# Additive diameters in the BMCSL equation

**Student:** A binary hard-sphere mixture has three distances of closest approach, but the BMCSL free energy contains two diameters. Where did the third distance go?

**Lecturer:** It was fixed by an assumption, additivity. Take a classical, homogeneous, isotropic fluid of hard spheres with number densities $\rho_i$, total density $\rho$ and mole fractions $x_i$, and put $\beta=1/k_BT$. Centres of species $i$ and $j$ cannot come closer than $\sigma_{ij}$, with $\sigma_{ii}=\sigma_i$. For the unlike pair write

$$\sigma_{12}=\bar\sigma\,(1+\Delta),\qquad \bar\sigma=\tfrac12(\sigma_1+\sigma_2). \tag{1}$$

The Boublík–Mansoori–Carnahan–Starling–Leland (BMCSL) formulas take $\Delta=0$ and are written in the moments $\xi_n=(\pi/6)\sum_i\rho_i\sigma_i^n$, of which $\xi_3$ is the packing fraction.

**Student:** I thought the assumption was the interpolation between the two Percus–Yevick pressures. I see no $\Delta$ in that.

**Lecturer:** The interpolation is a separate assumption, and we shall compare the two. Start from the virial theorem for the hard-sphere pressure $P$, which holds for any $\Delta$:

$$\beta P=\rho+\frac{2\pi}{3}\sum_{i,j}\rho_i\rho_j\,\sigma_{ij}^3\,g_{ij}. \tag{2}$$

Here $g_{ij}$ is the pair distribution function just outside contact. For additive spheres take

$$g_{ij}=\frac{1}{1-\xi_3}+\frac{3\xi_2d_{ij}}{(1-\xi_3)^2}+\lambda\,\frac{\xi_2^2d_{ij}^2}{(1-\xi_3)^3},\qquad d_{ij}=\frac{\sigma_i\sigma_j}{\sigma_i+\sigma_j}. \tag{3}$$

At $\lambda=0$ these are the contact values of the Percus–Yevick (PY) solution for additive spheres, which we take as known. That is the first place where additivity enters. The second is the sum in (2). With $\sigma_{ij}=(\sigma_i+\sigma_j)/2$ the products $\sigma_{ij}^3d_{ij}^n$ that occur are polynomials in $\sigma_i$ and $\sigma_j$, so the double sums factorise:

$$\frac{\pi^2}{9}\sum_{i,j}\rho_i\rho_j\sigma_{ij}^3d_{ij}^n=\begin{cases}\xi_0\xi_3+3\xi_1\xi_2, & n=0,\\ \xi_1\xi_3+\xi_2^2, & n=1,\\ \xi_2\xi_3, & n=2.\end{cases} \tag{4}$$

Putting (3) and (4) into (2) gives

$$\frac{\pi}{6}\beta P=\frac{\xi_0}{1-\xi_3}+\frac{3\xi_1\xi_2}{(1-\xi_3)^2}+\frac{[3+(\lambda-3)\xi_3]\,\xi_2^3}{(1-\xi_3)^3}. \tag{5}$$

**Student:** And what fixes $\lambda$?

**Lecturer:** The interpolation. The PY virial pressure is (5) with $\lambda=0$, and the PY compressibility pressure, the other result we take from that solution, is (5) with $\lambda=3$. Weights of $1/3$ and $2/3$ give $\lambda=2$. The last term of (5) becomes $(3-\xi_3)\xi_2^3/(1-\xi_3)^3$, and (3) becomes the BMCSL contact value. With $Z=\beta P/\rho$, the excess free energy per volume follows from $\beta f_{\rm ex}/\rho=\int_0^\rho(Z-1)\,d\ln\rho$ at fixed composition:

$$\frac{\pi}{6}\beta f_{\rm ex}=\left(\frac{\xi_2^3}{\xi_3^2}-\xi_0\right)\ln(1-\xi_3)+\frac{3\xi_1\xi_2}{1-\xi_3}+\frac{\xi_2^3}{\xi_3(1-\xi_3)^2}. \tag{6}$$

## Dropping additivity

**Student:** Then the repair is easy. I keep (3), put the true $\sigma_{12}$ into (2), and integrate again.

**Lecturer:** You would miss terms of the same order, because the contact values change with $\Delta$, even those between like spheres. To first order in density, $g_{11}=1+\sum_k\rho_k\Omega_k$, where $\Omega_k$ is the overlap of the regions from which two touching spheres of species 1 exclude a centre of species $k$. For $k=2$ this is the lens common to two spheres of radius $\sigma_{12}$ whose centres are $\sigma_1$ apart. Adding its two caps gives, for $2\sigma_{12}\ge\sigma_1$,

$$\Omega_2=\frac{4\pi}{3}\sigma_{12}^3-\pi\sigma_{12}^2\sigma_1+\frac{\pi}{12}\sigma_1^3 .$$

Let $\delta$ denote the part of a change that is linear in $\Delta$. Differentiating at $\sigma_{12}=\bar\sigma$ gives $\delta g_{11}=2\pi\rho_2\bar\sigma^2\sigma_2\Delta$ at this order in density. Your repair sets that to zero.

**Student:** So I need the structure of the non-additive fluid, which we do not have.

**Lecturer:** You can avoid it by differentiating the free energy. In a volume $V$, the configuration integral $Q$ measures the set of configurations without overlaps, and $\beta F=-\ln Q$ plus terms independent of the diameters. Increase $\sigma_{12}$ by $d\sigma_{12}$. The configurations lost are those with an unlike pair at a separation between $\sigma_{12}$ and $\sigma_{12}+d\sigma_{12}$. As $d\sigma_{12}\to0$, their fraction equals the mean number of such pairs, which by the definition of $g_{12}$ is $V\rho_1\rho_2\,g_{12}\,4\pi\sigma_{12}^2\,d\sigma_{12}$. This fraction is $-d\ln Q$, so

$$\frac{\partial(\beta f_{\rm ex})}{\partial\sigma_{12}}=4\pi\rho_1\rho_2\,\sigma_{12}^2\,g_{12}. \tag{7}$$

Assume that the fluid remains one phase, with a free energy that is smooth in $\Delta$. Taylor's theorem then gives

$$\frac{\beta f_{\rm ex}}{\rho}=a_0+K\Delta+O(\Delta^2),\qquad K=4\pi\rho\,x_1x_2\,\bar\sigma^3g_{12}, \tag{8}$$

where $a_0$ is the additive value. The derivative is taken at $\Delta=0$, so the $g_{12}$ in $K$ belongs to the additive fluid. We use (6) for $a_0$, and (3) with $\lambda=2$ for $g_{12}$.

**Student:** I distrust the $4\pi$. Have you counted each pair twice?

**Lecturer:** Check it against (2). For like pairs the same argument needs a factor $1/2$ and gives $2\pi\rho_i^2\sigma_i^2g_{ii}$. Now stretch all three distances by a factor $1+\epsilon$. The three derivatives together change $\beta f_{\rm ex}$ by $2\pi\epsilon\sum_{i,j}\rho_i\rho_j\sigma_{ij}^3g_{ij}$, in which the unlike pair appears twice. Since $\beta f_{\rm ex}/\rho$ is dimensionless, the stretch changes it as much as multiplying the density by $1+3\epsilon$ would, namely by $3\epsilon(Z-1)$. Equating the two changes reproduces (2), which a different factor in (7) would not do.

## The size of the correction in a model of Na–Cs

**Student:** I want the entropy of mixing of liquid Na–Cs. Hard cores do not hold a liquid together, so how does any of this apply?

**Lecturer:** Through a model, and the numbers will be the model's, not the real alloy's. Let species 1 stand for Na and species 2 for Cs, with assumed diameters of 0.33 nm and 0.48 nm, independent of temperature. Represent cohesion by a uniform background energy that depends on volume and composition but not on $T$ or $\Delta$. It drops out of $S=-(\partial F/\partial T)_V$, so the excess entropy per atom is $-k_B\beta f_{\rm ex}/\rho$.

Give both pure liquids an assumed packing fraction $\eta=\xi_3$ of 0.45. Choose the background so that, at a common temperature and external pressure, the additive alloy fills the sum of the volumes of its components. It then has the same $\eta$. With

$$m_n=\sum_ix_i\sigma_i^n,\qquad y_1=\frac{m_1m_2}{m_3},\qquad y_2=\frac{m_2^3}{m_3^2},$$

equation (6) becomes

$$a_0=(y_2-1)\ln(1-\eta)+\frac{3y_1\eta}{1-\eta}+\frac{y_2\eta}{(1-\eta)^2}, \tag{9}$$

and a pure liquid has $y_1=y_2=1$. On mixing, the density of species $i$ falls by the factor $\phi_i=x_i\sigma_i^3/m_3$, and the thermal wavelengths cancel. The entropy of mixing per atom of the additive model, in units of $k_B$, is therefore

$$s_{\rm mix}=-\sum_ix_i\ln\phi_i+(1-y_1)\frac{3\eta}{1-\eta}+(1-y_2)\left[\frac{\eta}{(1-\eta)^2}+\ln(1-\eta)\right]. \tag{10}$$

**Student:** And now you switch on $\Delta$.

**Lecturer:** At fixed volume first, with $\eta$ still defined through $\sigma_1$ and $\sigma_2$. The pure liquids have no unlike pairs and are unaffected. Substituting $\rho=6\eta/\pi m_3$ in (8) gives

$$\delta s_{\rm mix}\big|_V=-K\Delta,\qquad K=24\,\eta\,x_1x_2\,\frac{\bar\sigma^3}{m_3}\,g_{12}, \tag{11}$$

$$g_{12}=\frac{1}{1-\eta}+\frac{3b\eta}{(1-\eta)^2}+\frac{2b^2\eta^2}{(1-\eta)^3},\qquad b=\frac{d_{12}m_2}{m_3}.$$

Take an assumed $\Delta$ of 0.01, which moves the unlike contact distance out by 0.00405 nm. The table sets the correction beside (10) and the ideal value $s_{\rm id}=-\sum_ix_i\ln x_i$.

| Cs fraction $x_2$ | $s_{\rm id}$ | $s_{\rm mix}$, additive | $g_{12}$ | $K$ | $-K\Delta$ |
|---|---|---|---|---|---|
| 1/4 | 0.562 | 0.937 | 4.65 | 11.5 | -0.115 |
| 1/2 | 0.693 | 1.076 | 4.34 | 10.6 | -0.106 |
| 3/4 | 0.562 | 0.797 | 4.16 | 6.08 | -0.061 |

At equal mole fractions the correction removes 9.9 percent of the entropy of mixing, or 28 percent of its excess over the ideal value. It is larger at $x_2=1/4$ than at $x_2=3/4$, because at fixed $\eta$ both the number density and $g_{12}$ are larger on the Na-rich side. A negative $\Delta$ reverses its sign.

**Student:** That is a large effect for so small a shift. Where does it come from?

**Lecturer:** Read (8) as a count: $K\Delta$ is the number of unlike pairs per atom inside the thin shell that has become forbidden. With $g_{12}=1$, the equimolar $K$ would be 2.45, and the crowding at contact multiplies that by 4.34. The sign also survives beyond first order. Enlarging $\sigma_{12}$ by any amount removes configurations and adds none, so at fixed volume it cannot raise the entropy.

## Two objections

**Student:** The weights $1/3$ and $2/3$ were simply chosen. Surely that choice moves the answer more than your correction does.

**Lecturer:** We can calculate how far it moves it. By (5), replacing 2 by a general $\lambda$ adds $(\lambda-2)\,y_2\eta^3/(1-\eta)^3$ to $Z$. It therefore adds $(\lambda-2)\,y_2J$ to $a_0$, where

$$J=\int_0^\eta\frac{u^2\,du}{(1-u)^3}=-\ln(1-\eta)+\frac{3\eta^2-2\eta}{2(1-\eta)^2}.$$

The pure liquids receive the same term with $y_2=1$, so $s_{\rm mix}$ changes by $(\lambda-2)(1-y_2)J$. The whole distance between the two PY routes is

$$s_{\rm mix}(\lambda=3)-s_{\rm mix}(\lambda=0)=3(1-y_2)J. \tag{12}$$

At equal mole fractions this is 0.0310, and the non-additive correction is larger by a factor of 3.4. The two would be equal in size at a $|\Delta|$ of 0.0029. The effect of the interpolation cancels between the alloy and the pure liquids, apart from the factor $1-y_2$, which is 0.090. The non-additive term has no counterpart in the pure liquids to cancel against.

**Student:** But you held the volume fixed. At fixed external pressure, an alloy whose unlike atoms need more room will expand and win some entropy back.

**Lecturer:** It will, and at the same order in $\Delta$. Let a prime denote $\partial/\partial\eta$ at fixed composition, so that the additive spheres have $Z=1+\eta a_0'$. By (8), the pressure at fixed volume rises by

$$\delta P=\rho k_BT\,\eta K'\Delta .$$

To restore the external pressure the alloy expands by $\delta V/V=\delta P/B$, where $B$ is its isothermal bulk modulus. We now need one more assumption about the background. Take its energy to be linear in the volume, so that it supplies a constant pressure and no stiffness. Then $B=\rho k_BT\,(Z+\eta Z')$ and

$$\frac{\delta V}{V}=\frac{\eta K'}{Z+\eta Z'}\,\Delta . \tag{13}$$

The entropy per atom of the additive alloy, in units of $k_B$, is $-\ln\eta-a_0$ plus terms independent of volume. Its derivative with respect to $\ln V$ is $1+\eta a_0'=Z$. Adding $Z\,\delta V/V$ to (11) gives the correction at fixed external pressure:

$$\delta s_{\rm mix}\big|_P=-\left[K-\frac{Z\,\eta K'}{Z+\eta Z'}\right]\Delta . \tag{14}$$

At equal mole fractions $Z$ is 8.83, $Z+\eta Z'$ is 33.4, and $\eta K'$ is 32.7. The volume grows by 0.98 percent, which returns 0.086 of the 0.106 lost at fixed volume. The net correction is −0.020.

**Student:** Then which of the two is the correction to BMCSL?

**Lecturer:** That depends on what is prescribed. If the volume of the alloy is an input to the calculation, use (11): the equimolar model loses 0.106 $k_B$ per atom. If the pressure is prescribed and the volume responds to $\Delta$, use (14): with our background it loses 0.020 $k_B$ per atom, which is 19 percent as much. Both are the terms linear in $\Delta$ for a classical one-phase fluid with temperature-independent diameters, evaluated with the BMCSL free energy and contact value of the additive mixture.

The loss at fixed pressure stays well below the loss at fixed volume at every composition of the alloy, as you see when both are plotted as $-\delta s_{\rm mix}$ against $x_2$ for our diameters, with $\eta$ = 0.45 and $\Delta$ = 0.01. The distance (12) between the two PY routes lies between them. At this $\Delta$, then, non-additivity matters more than the choice of interpolation if the volume is prescribed, but less if the pressure is prescribed with our background.

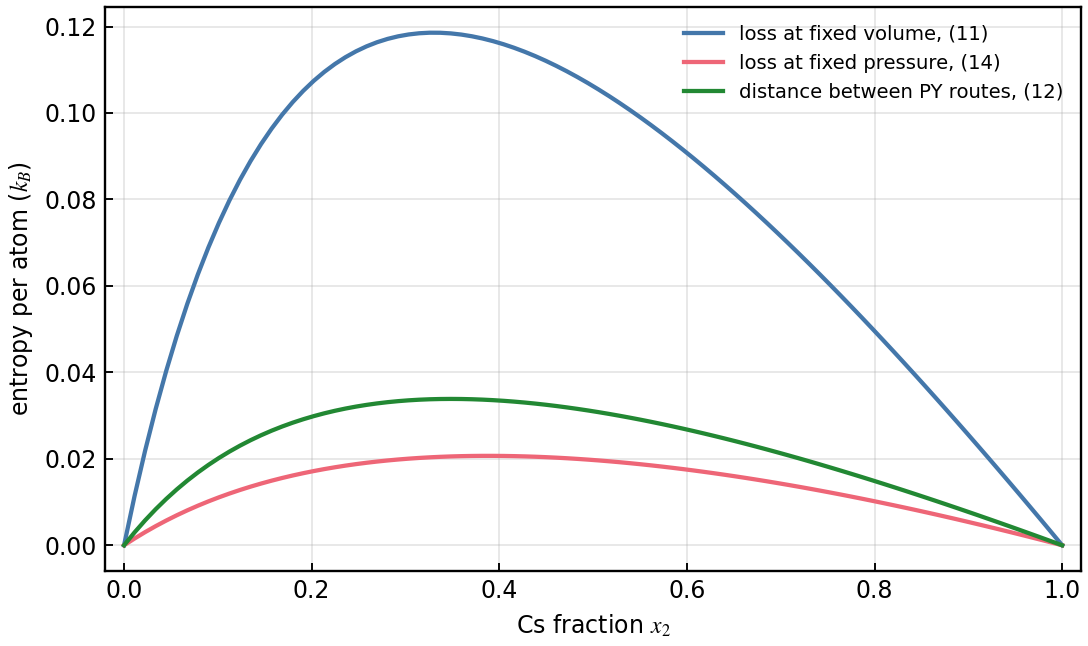

